# Conductance across two steps of a hierarchical network

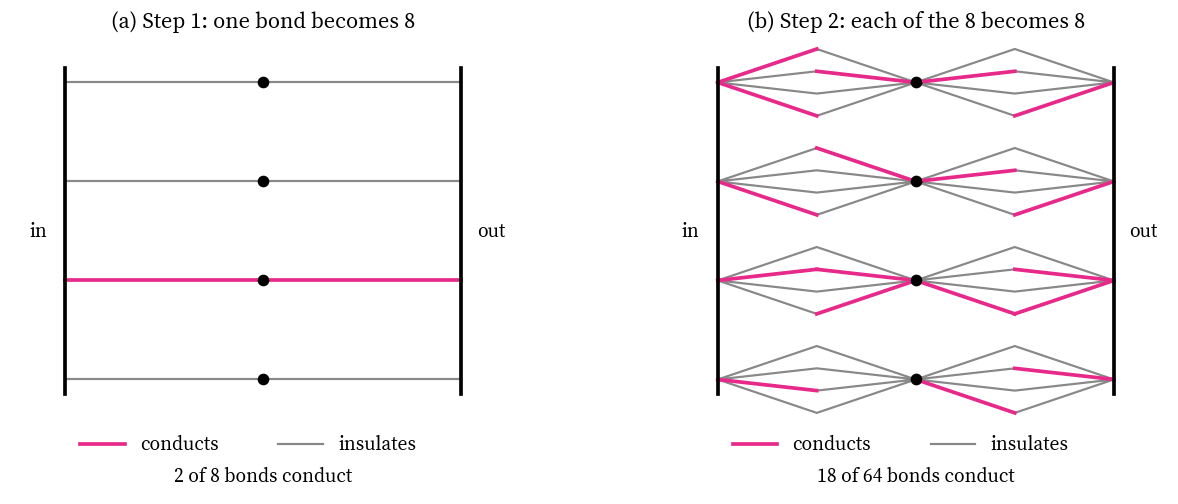

In this model of a conductor–insulator mixture, each bond is replaced by four parallel branches of two bonds in series. The drawing shows one random arrangement. Every magenta bond has conductance $g$ in both panels, and every grey bond has zero. By what factor does the in-to-out conductance change from (a) to (b)?

**A.** 9  
**B.** 9/8  
**C.** 1  
**D.** 1/2

**Answer: D.** In (a), the magenta branch gives $g/2$. In (b), look in each of the eight cells for a branch that is magenta from end to end. The cells that have one sit exactly where (a) has its magenta bonds. Each contributes $g/2$, and the two in series give $g/4$.

**Why the others fail**

- **A** counts conducting bonds, 2 against 18. Most of those in (b) are dead ends and carry no current.
- **B** compares conducting fractions, $(18/64)/(2/8)$. A fraction doesn't say which bonds join up.
- **C** is right for connectivity: reducing each cell to "conducts" or "insulates" recovers (a). That reduction discards the cell's internal resistance, which is why conductance needs a scaling rule of its own.